## At what radius does a silicon nanowire lose its boron to the surface?

I have a long silicon nanowire of radius $a$ with a fixed mean boron content $N_t$ (all dopants divided by the wire volume). Its side wall carries $N_s$ traps per area. How does the core concentration $C$ depend on the radius, and where does it collapse?

---

### Answer

**Model.** The core is uniform, the end faces are ignored, and each trap holds one dopant, independently of the others. Capture at a rate proportional to $C(1-\theta)$ balances release proportional to $\theta$, so the filled fraction is $\theta=C/(C+C_0)$, with $C_0$ a constant. A cylinder has side area $2/a$ per volume, hence

$$N_t=C+\frac{2N_s}{a}\,\frac{C}{C+C_0}.$$

**Dimensional analysis.** Five quantities built from two units (dopant number and length) leave three groups:

$$c=\frac{C}{N_t},\qquad s=\frac{2N_s}{aN_t}=\frac{a^*}{a},\qquad k=\frac{C_0}{N_t},\qquad a^*=\frac{2N_s}{N_t}.$$

The balance becomes $c^2+(s+k-1)c-k=0$. Its roots have product $-k$, so one is positive:

$$c=\tfrac12\left[1-s-k+\sqrt{(1-s-k)^2+4k}\right].$$

**Limits.** Two rearrangements of the balance generate the corrections:

$$\text{(A)}\;\; c=1-\frac{sc}{c+k},\qquad \text{(B)}\;\; c=\frac{k}{s+k-1+c}.$$

Put the leading value of $c$ on the right and expand:

| Limit, other parameters fixed | Leading $c$ | Correction | From |
|---|---|---|---|
| $a\to\infty$ or $N_s\to0$ | $1$ | $-s/(1+k)$ | A |
| $a\to0$ or $N_s\to\infty$ | $k/s$ | $+k(1-k)/s^2$ | B |
| $C_0\to\infty$ | $1$ | $-s/k$ | A |
| $C_0\to0$, $a>a^*$ | $1-s$ | $+ks/(1-s)$ | A |
| $C_0\to0$, $a<a^*$ | $k/(s-1)$ | $-k^2s/(s-1)^3$ | B |
| $N_t\to\infty$ | $1-s$ | $+sk$ | A |
| $N_t\to0$ | $k/(s+k)$ | $+ks/(s+k)^3$ | B |

For strong traps ($k\ll1$) the threshold is therefore $a^*$. Above it, $C\to N_t-2N_s/a$; below it, $C$ is proportional to $C_0$. At $a=a^*$ the quadratic gives $c=\sqrt k-k/2+\dots$, so $C\approx\sqrt{C_0N_t}$.

**Crossovers.** The two terms under the root are equal at $s=1-k\pm2\sqrt k$, where $c=(\sqrt2\mp1)\sqrt k$. For $k\ll1$ these points bound the threshold region, whose width in radius is $4\sqrt k\,a^*$ to leading order.

A different marker is the radius at which half the dopants are in the core. Setting $c=1/2$ gives

$$a_{1/2}=\frac{2N_s}{C_0+N_t/2},$$

which tends to $2a^*$ for strong traps and to $2N_s/C_0$ for weak ones ($k\gg1$).

**Numbers.** For a model boron-doped silicon wire I assume $N_s$ = 10¹³ cm⁻², $N_t$ = 2 × 10¹⁹ cm⁻³ and $C_0$ = 2 × 10¹⁷ cm⁻³. Then $k$ = 0.0100, $a^*$ = 10 nm and $a_{1/2}$ = 19.6 nm. The threshold region runs from 8.40 to 12.7 nm.

| $a$ (nm) | $C$ from the root (cm⁻³) | $C$ from the limit with correction (cm⁻³) |
|---|---|---|
| 5 | 1.96 × 10¹⁷ | 1.96 × 10¹⁷ |
| 10 | 1.90 × 10¹⁸ | 1.90 × 10¹⁸ |
| 20 | 1.02 × 10¹⁹ | 1.02 × 10¹⁹ |

From the first row to the last, the radius grows by a factor of 4 and the core concentration by a factor of 52.0, at the same mean doping.

The strong-trap limit, with $C\to N_t-2N_s/a$ above $a^*$ and $C$ proportional to $C_0$ below it, appears when the positive root is plotted against the radius for $C_0$ = 2 × 10¹⁷ cm⁻³ and for a tenth and a hundredth of that value, with $N_s$ = 10¹³ cm⁻² and $N_t$ = 2 × 10¹⁹ cm⁻³ held fixed. Well above $a^*$ the three curves merge; well below it they lie a factor of ten apart. The smaller $C_0$ is, the sharper the collapse at $a^*$.

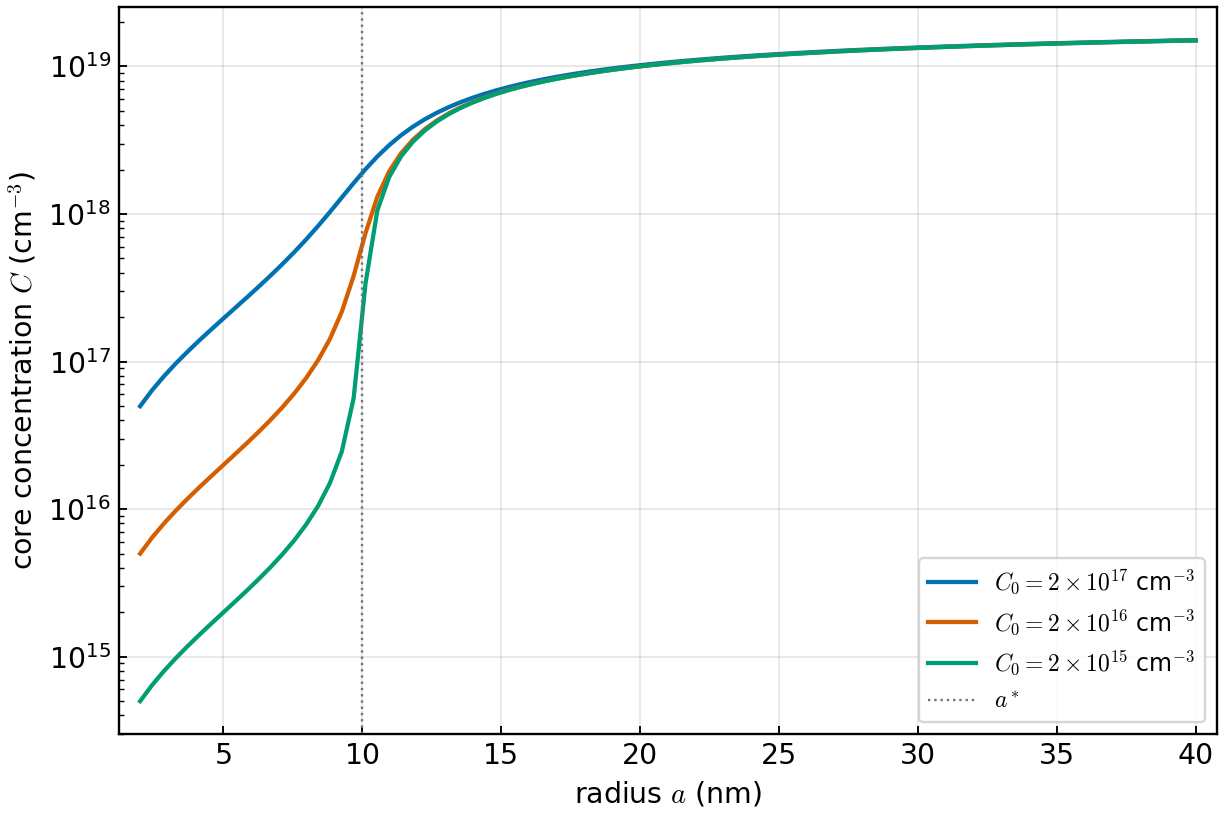

